# Bikerman–Kornyshev lattice-gas capacitance: camel and bell shapes

## Model and conventions

A flat, ideally conducting electrode carries the charge $\sigma$ per unit area and faces an electrolyte that fills the half-space $x>0$. No charge crosses the surface and no ion is specifically adsorbed. The electrolyte has the temperature $T$ and a constant relative permittivity $\varepsilon$, and contains cations and anions of charge $\pm e$. Units are SI, an upright $\mathrm e$ is the base of the natural logarithm, and a prime means $d/dx$.

The ions occupy sites of number density $n_s$. A site holds one cation, one anion or nothing, with the probabilities $p_+(x)$, $p_-(x)$ and $h=1-p_+-p_-$. In the bulk each species has the density $n_0$, so the bulk fraction of occupied sites is

$$\gamma=\frac{2n_0}{n_s},\qquad 0<\gamma<1 .$$

Apart from excluding one another from a site, the ions interact through the mean electrostatic potential $\psi(x)$. The potential and the probabilities are treated as smooth functions of $x$.

The potential is zero in the bulk, and $\psi_0=\psi(0)$ is the voltage across the ionic layer. The reduced potential is $\phi=e\psi/k_BT$, with the surface value $u=e\psi_0/k_BT$. The displacement $D=-\varepsilon\varepsilon_0\psi'$ obeys Gauss's law:

$$D'=e\,n_s\,(p_+-p_-),\qquad D(0)=\sigma,\qquad D(\infty)=0 . \tag{1}$$

The differential capacitance per unit area is $C=d\sigma/d\psi_0$. The inverse Debye length $\kappa$ and the Debye capacitance $C_D$ are defined by

$$\kappa^2=\frac{2n_0e^2}{\varepsilon\varepsilon_0k_BT}=\frac{\gamma n_se^2}{\varepsilon\varepsilon_0k_BT},\qquad C_D=\varepsilon\varepsilon_0\kappa . \tag{2}$$

## Statement

Let $s=2\gamma\sinh^2(u/2)$. The electrode charge has the sign of $u$ and satisfies

$$\sigma^2=\frac{4\varepsilon\varepsilon_0k_BT\,n_0}{\gamma}\,\ln(1+s). \tag{3}$$

The differential capacitance is

$$C=C_D\,\frac{\cosh(u/2)}{1+s}\,\sqrt{\frac{s}{\ln(1+s)}} . \tag{4}$$

As a function of the charge, the same capacitance reads

$$\left(\frac{C}{C_D}\right)^2=\frac{N(L)}{2\gamma L},\qquad L=\frac{\sigma^2}{2\varepsilon\varepsilon_0k_BT\,n_s}, \tag{5}$$

where

$$N(L)=\left(1-\mathrm e^{-L}\right)\left[1-(1-2\gamma)\,\mathrm e^{-L}\right]. \tag{6}$$

The curve $C(u)$ is even and has the following properties.

- **Small voltage.** $C/C_D=1+\tfrac18(1-3\gamma)u^2+O(u^4)$.
- **Camel shape.** For $\gamma<1/3$ the curve has a local minimum at $u=0$ and a single maximum on each side of it.
- **Bell shape.** For $\gamma\ge 1/3$ the curve has its maximum at $u=0$ and decreases strictly with $|u|$.
- **Large voltage.** For every $\gamma$ the capacitance falls as $|u|^{-1/2}$:

$$C\simeq\frac{C_D}{\sqrt{2\gamma|u|}}=\sqrt{\frac{\varepsilon\varepsilon_0\,e\,n_s}{2|\psi_0|}},\qquad |u|\to\infty . \tag{7}$$

## First derivation: minimum of a density functional

This route finds the ion distributions as functions of the potential, integrates Poisson's equation once to obtain the charge, and differentiates the charge.

### The functional

Take a thin slab with $K$ sites, of which $K_+$ hold cations and $K_-$ hold anions. The number of arrangements is

$$W=\frac{K!}{K_+!\,K_-!\,(K-K_+-K_-)!}.$$

For large $K$, Stirling's formula gives the entropy per site

$$\frac{k_B\ln W}{K}=-k_B\left(p_+\ln p_++p_-\ln p_-+h\ln h\right).$$

The field energy per volume is $D^2/2\varepsilon\varepsilon_0$. The bulk is a reservoir in which, by symmetry, both species have the same chemical potential $\mu$. At fixed $\sigma$ the grand potential per unit area, measured from that of the bulk, is

$$\Omega=\int_0^\infty\left[\frac{D^2}{2\varepsilon\varepsilon_0}+n_sk_BT\left(p_+\ln p_++p_-\ln p_-+h\ln h\right)-n_s\mu\,(p_++p_-)-\omega_b\right]dx ,$$

where $\omega_b$ is the bulk value of the other terms in the bracket. By (1), $D$ depends linearly on $p_\pm$, so the field energy is convex in them. The function $p\ln p$ is strictly convex. Hence $\Omega$ is strictly convex, and a stationary profile is its unique minimum.

### The ion distributions

Vary $p_\pm$. An integration by parts turns the change of the field energy into

$$-\int_0^\infty\psi'\,\delta D\,dx=\int_0^\infty\psi\,\delta D'\,dx=e\,n_s\int_0^\infty\psi\,(\delta p_+-\delta p_-)\,dx .$$

The boundary terms vanish because $\delta D(0)=0$ and $\psi(\infty)=0$. With $\delta h=-\delta p_+-\delta p_-$, the condition $\delta\Omega=0$ becomes

$$\ln\frac{p_\pm}{h}\pm\phi=\frac{\mu}{k_BT}.$$

In the bulk $\phi=0$, $p_\pm=\gamma/2$ and $h=1-\gamma$. These values fix $\mu$ and give

$$p_\pm=\frac{\gamma}{2(1-\gamma)}\,h\,\mathrm e^{\mp\phi}.$$

The condition $p_++p_-+h=1$ then determines $h$. With the abbreviation $S(\phi)=\gamma(\cosh\phi-1)=2\gamma\sinh^2(\phi/2)$,

$$h=\frac{1-\gamma}{1+S(\phi)},\qquad p_\pm=\frac{\gamma}{2}\,\frac{\mathrm e^{\mp\phi}}{1+S(\phi)} . \tag{8}$$

For $\phi\to+\infty$ the anion fraction tends to 1, and for $\phi\to-\infty$ the cation fraction does. The counterion density therefore saturates at $n_s$.

### The charge

Inserting (8) into (1) and using (2) gives the modified Poisson–Boltzmann equation

$$\phi''=\kappa^2\,\frac{\sinh\phi}{1+S(\phi)} . \tag{9}$$

Since $dS/d\phi=\gamma\sinh\phi$, the right side is the derivative of $(\kappa^2/\gamma)\ln(1+S)$ with respect to $\phi$. Multiply (9) by $\phi'$ and integrate from the bulk, where $\phi$ and $\phi'$ vanish:

$$\tfrac12\,\phi'^2=\frac{\kappa^2}{\gamma}\,\ln\left[1+S(\phi)\right]. \tag{10}$$

By (10), $\phi'$ is nonzero wherever $\phi$ is nonzero. A solution that decays to zero is thus monotonic, and $\phi'$ has the sign opposite to that of $\phi$. The charge $\sigma=-(\varepsilon\varepsilon_0k_BT/e)\,\phi'(0)$ consequently has the sign of $u$. At the surface $S(u)=s$, so

$$\sigma=\operatorname{sgn}(u)\,C_D\,\frac{k_BT}{e}\sqrt{\frac{2\ln(1+s)}{\gamma}} . \tag{11}$$

Squaring and inserting (2) gives (3).

### The capacitance

Differentiate (11), using $d/d\psi_0=(e/k_BT)\,d/du$ and $ds/du=\gamma\sinh u$:

$$\frac{C}{C_D}=\sqrt{\frac{\gamma}{2}}\;\frac{|\sinh u|}{(1+s)\sqrt{\ln(1+s)}} .$$

The double-angle formula gives $\sqrt{\gamma/2}\,|\sinh u|=\sqrt s\,\cosh(u/2)$, which yields (4).

Because $n_s=2n_0/\gamma$, equation (3) says that $L=\ln(1+s)$. Then

$$N(L)=\frac{s\,(s+2\gamma)}{(1+s)^2},\qquad \cosh^2\frac u2=\frac{s+2\gamma}{2\gamma}, \tag{12}$$

and the square of (4) takes the form (5).

## Second derivation: stationary hopping at given charge

This route uses neither an entropy nor the distributions (8). It balances the hops of the ions and finds the composition as a function of the displacement. The capacitance comes first, and the voltage follows by integration.

### The currents

Arrange the sites on planes parallel to the electrode, a distance $\ell$ apart, with each site linked to one site in each neighbouring plane. An ion can hop along a link if the target site is empty. It does so at the rate $w_\pm f(\Delta)$, where $w_\pm$ is a positive constant for each species and $\Delta$ is the rise of the ion's electrostatic energy in units of $k_BT$. The function $f$ is smooth and obeys local detailed balance:

$$\frac{f(\Delta)}{f(-\Delta)}=\mathrm e^{-\Delta},\qquad f(0)=1 .$$

Expanding this condition to first order gives $f(\Delta)=1-\Delta/2+O(\Delta^2)$.

Take the occupations of different sites to be statistically independent, and write $\delta\phi=\phi(x+\ell)-\phi(x)$. The net number of hops per unit time along a link from $x$ to $x+\ell$ is

$$j_\pm=w_\pm\left[p_\pm(x)\,h(x+\ell)\,f(\pm\delta\phi)-p_\pm(x+\ell)\,h(x)\,f(\mp\delta\phi)\right].$$

To first order in $\ell$,

$$j_\pm=-w_\pm\ell\left(h\,p_\pm'-p_\pm h'\pm p_\pm h\,\phi'\right).$$

In a stationary state, conservation of each species makes $j_\pm$ independent of $x$. No ion crosses the electrode surface, so both currents vanish everywhere. In the limit $\ell\to0$ at fixed $n_s$,

$$h\,p_\pm'-p_\pm h'\pm p_\pm h\,\phi'=0 . \tag{13}$$

### Two conserved quantities

Add the two equations (13) and put $q=p_+-p_-$. Since $p_++p_-=1-h$, the terms without $\phi'$ sum to $-hh'-(1-h)h'=-h'$, and

$$(\ln h)'=q\,\phi' .$$

Gauss's law gives $q=D'/(e\,n_s)$, and the definition of $D$ gives $\phi'=-eD/(\varepsilon\varepsilon_0k_BT)$. The right side is therefore $-\Lambda'$, where

$$\Lambda(x)=\frac{D(x)^2}{2\varepsilon\varepsilon_0k_BT\,n_s},\qquad \Lambda(0)=L .$$

Thus $\ln h+\Lambda$ is constant across the layer, and its bulk value gives

$$h=(1-\gamma)\,\mathrm e^{-\Lambda}. \tag{14}$$

Next divide each equation (13) by $p_\pm h$ before adding. The field terms cancel and leave $[\ln(p_+p_-/h^2)]'=0$. The bulk values and (14) give

$$p_+p_-=\frac{\gamma^2}{4}\,\mathrm e^{-2\Lambda}. \tag{15}$$

The sum and the product of $p_+$ and $p_-$ are now known, and they determine the square of the difference:

$$q^2=(1-h)^2-4p_+p_-=\left[1-(1-\gamma)\mathrm e^{-\Lambda}\right]^2-\gamma^2\mathrm e^{-2\Lambda}=N(\Lambda). \tag{16}$$

The last step factors the difference of two squares into the form (6).

Both factors of $N(\Lambda)$ are positive for $\Lambda>0$, so $D'=e\,n_sq$ is nonzero wherever $D$ is nonzero. A displacement that decays to zero is therefore monotonic, and $q=-\operatorname{sgn}(D)\sqrt{N(\Lambda)}$.

### The capacitance

Because $D$ is monotonic, it can replace $x$ as the independent variable:

$$\frac{d\psi}{dD}=\frac{\psi'}{D'}=\frac{|D|}{\varepsilon\varepsilon_0\,e\,n_s\sqrt{N(\Lambda)}} .$$

Integration from the bulk to the electrode gives

$$\psi_0=\int_0^\sigma\frac{|D|\,dD}{\varepsilon\varepsilon_0\,e\,n_s\sqrt{N(\Lambda)}} . \tag{17}$$

The integrand is positive, so $\psi_0$ has the sign of $\sigma$. It is finite at $D=0$, where $N\simeq2\gamma\Lambda$. It does not contain $\sigma$, so $1/C=d\psi_0/d\sigma$ is its value at the upper limit:

$$C=\frac{\varepsilon\varepsilon_0\,e\,n_s\sqrt{N(L)}}{|\sigma|}.$$

Square this and insert $\sigma^2=2\varepsilon\varepsilon_0k_BT\,n_sL$ and $C_D^2=\varepsilon\varepsilon_0e^2\gamma n_s/k_BT$. The result is (5).

### The voltage

In (17) use $d\Lambda=D\,dD/(\varepsilon\varepsilon_0k_BT\,n_s)$, and then substitute $t=\mathrm e^\Lambda-1$, for which $d\Lambda=dt/(1+t)$ and $N=t(t+2\gamma)/(1+t)^2$:

$$|u|=\int_0^L\frac{d\Lambda}{\sqrt{N(\Lambda)}}=\int_0^{\mathrm e^L-1}\frac{dt}{\sqrt{t\,(t+2\gamma)}}=2\operatorname{arsinh}\sqrt{\frac{\mathrm e^L-1}{2\gamma}} . \tag{18}$$

Inverting gives $\mathrm e^L-1=2\gamma\sinh^2(u/2)=s$. Hence $L=\ln(1+s)$, which is (3). The algebraic identities (12) then turn (5) into (4).

## What each route assumes

**Both routes** use a flat, ideally conducting electrode without charge transfer or specific adsorption, and a semi-infinite electrolyte with a neutral bulk. They take a constant permittivity, ions of charge $\pm e$ that fill one site each, a fixed site density, and the mean potential as the field acting on an ion. Both describe the layer as a continuum.

**The functional route** assumes thermodynamic equilibrium with the bulk as a reservoir. Its entropy is local: each slab has the entropy of a uniform lattice gas of the same composition, with all arrangements weighted equally. It needs no premise about how the ions move. Through convexity it also proves that the profile is the unique minimum of the grand potential.

**The hopping route** assumes a stationary state of hops into empty neighbouring sites, independent occupations of different sites, and the limit $\ell\to0$. Temperature enters through local detailed balance, and no free energy is postulated. The constants $w_\pm$ and the form of $f$ beyond first order drop out of (13), so unequal mobilities of the two species leave the capacitance unchanged. This route determines the stationary state without proving that it is approached in time.

The two sets of premises lead to the same profile. Equation (13) divided by $p_\pm h$ states that $\ln(p_\pm/h)\pm\phi$ is constant, which is the condition $\delta\Omega=0$ of the first route.

## Proof of the shapes and limits

### Camel and bell

The variable $L=\ln(1+s)$ increases strictly from 0 to $\infty$ with $|u|$. By (5), $C$ therefore rises or falls with $|u|$ as $N/L$ does with $L$. Multiplying out (6) gives

$$N=1-2(1-\gamma)\,\mathrm e^{-L}+(1-2\gamma)\,\mathrm e^{-2L}.$$

The derivative of $N/L$ is $M/L^2$, with

$$M(L)=L\frac{dN}{dL}-N=2(1-\gamma)(1+L)\,\mathrm e^{-L}-(1-2\gamma)(1+2L)\,\mathrm e^{-2L}-1 . \tag{19}$$

This function has $M(0)=0$ and $M(\infty)=-1$, and its slope is

$$\frac{dM}{dL}=L\frac{d^2N}{dL^2}=2L\,\mathrm e^{-2L}\left[2(1-2\gamma)-(1-\gamma)\,\mathrm e^{L}\right].$$

The bracket equals $1-3\gamma$ at $L=0$ and decreases strictly towards $-\infty$.

For $\gamma\ge1/3$ the bracket is negative at all $L>0$. Then $M$ is negative, and $C$ decreases strictly with $|u|$. This is the bell.

For $\gamma<1/3$ the bracket starts positive and changes sign once. Then $M$ first rises from zero and afterwards falls monotonically to $-1$, so it has a single positive zero $L_*$. The capacitance rises for $L<L_*$ and falls for $L>L_*$. This is the camel, with maxima at the two voltages $\pm u_*$ that (18) assigns to $L_*$.

### Small voltage and small occupation

Near zero charge, $N=2\gamma L+(1-3\gamma)L^2+O(L^3)$ and $L=\gamma u^2/2+O(u^4)$. Equation (5) gives $(C/C_D)^2=1+\tfrac14(1-3\gamma)u^2+O(u^4)$, and the square root is the stated expansion.

For $\gamma\to0$ at fixed $n_0$ and $u$, the variable $s$ tends to zero. Equation (4) then reduces to the Gouy–Chapman capacitance $C_D\cosh(u/2)$.

### Large voltage

For $|u|\to\infty$, $N$ tends to 1 and $L=|u|+\ln(\gamma/2)+O(\mathrm e^{-|u|})$. Thus

$$C\simeq\frac{C_D}{\sqrt{2\gamma\,\left[\,|u|+\ln(\gamma/2)\right]}},$$

whose leading term is (7).

The temperature cancels in (7), which is the capacitance of a slab of sites filled with counterions. A slab of thickness $d$ has $|\sigma|=e\,n_sd$ and $|\psi_0|=e\,n_sd^2/2\varepsilon\varepsilon_0$, so that $C=\varepsilon\varepsilon_0/d$. Its thickness grows as $|\psi_0|^{1/2}$, and eliminating $d$ reproduces (7).

## A model ionic liquid

Consider a model interface of the kind formed by EMIM-BF₄ on glassy carbon: a 1:1 ionic liquid at a flat conductor, at $T$ = 300 K. The assumed parameters are $\varepsilon$ = 12, $n_0$ = 4 × 10²¹ cm⁻³, and three occupied fractions, $\gamma$ = 0.1, 1/3 and 0.6. Each fraction fixes a site density $n_s=2n_0/\gamma$. The results belong to this model and are not properties of the named materials.

The thermal voltage is $k_BT/e$ = 25.9 mV. Equation (2) gives $\kappa^{-1}$ = 0.0463 nm and $C_D$ = 2.30 F/m² for all three fractions. The site size $n_s^{-1/3}$ ranges from 0.232 to 0.422 nm and exceeds $\kappa^{-1}$. The continuum description is therefore a premise of these numbers and does not follow from slow variation over a site.

The table lists $C$ in F/m² from (4) at several values of $\psi_0$, with the asymptote (7) in the last column.

| $\gamma$ | 0 V | 0.05 V | 0.1 V | 0.3 V | 1 V | Asymptote at 1 V |
|---|---|---|---|---|---|---|
| 0.1 | 2.30 | 2.92 | 3.41 | 1.75 | 0.859 | 0.825 |
| 1/3 | 2.30 | 2.20 | 1.76 | 0.897 | 0.463 | 0.452 |
| 0.6 | 2.30 | 1.76 | 1.24 | 0.650 | 0.342 | 0.337 |

The first row is a camel. The positive zero of (19) is $L_*$ = 0.998, which places the maxima at $|u_*|$ = 3.59, or $|\psi_0|$ = 92.8 mV. There $|\sigma|$ = 0.265 C/m² and $C/C_D$ = 1.49, and by (8) counterions fill a fraction 0.668 of the sites at the surface.

The other two rows are bells. In all three rows the capacitance at 1 V lies above the asymptote (7), in accordance with the negative sign of the term $\ln(\gamma/2)$ that (7) omits.

How does the camel turn into a bell as the sites fill up? The figure shows the capacitance (4) against $\psi_0$ for the three fractions, with $T$ = 300 K, $\varepsilon$ = 12 and $n_0$ = 4 × 10²¹ cm⁻³ held fixed. All three curves pass through $C_D$ at zero voltage, but this point is a minimum between two maxima at ±92.8 mV for $\gamma$ = 0.1, a flat maximum for $\gamma=1/3$, where the $u^2$ term vanishes, and the top of a narrower bell for $\gamma$ = 0.6.

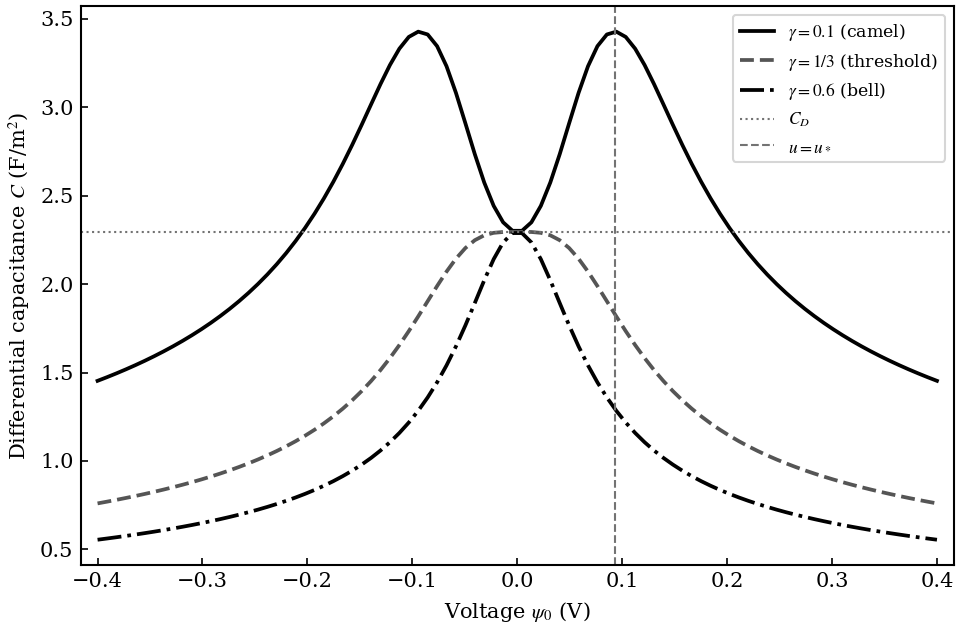

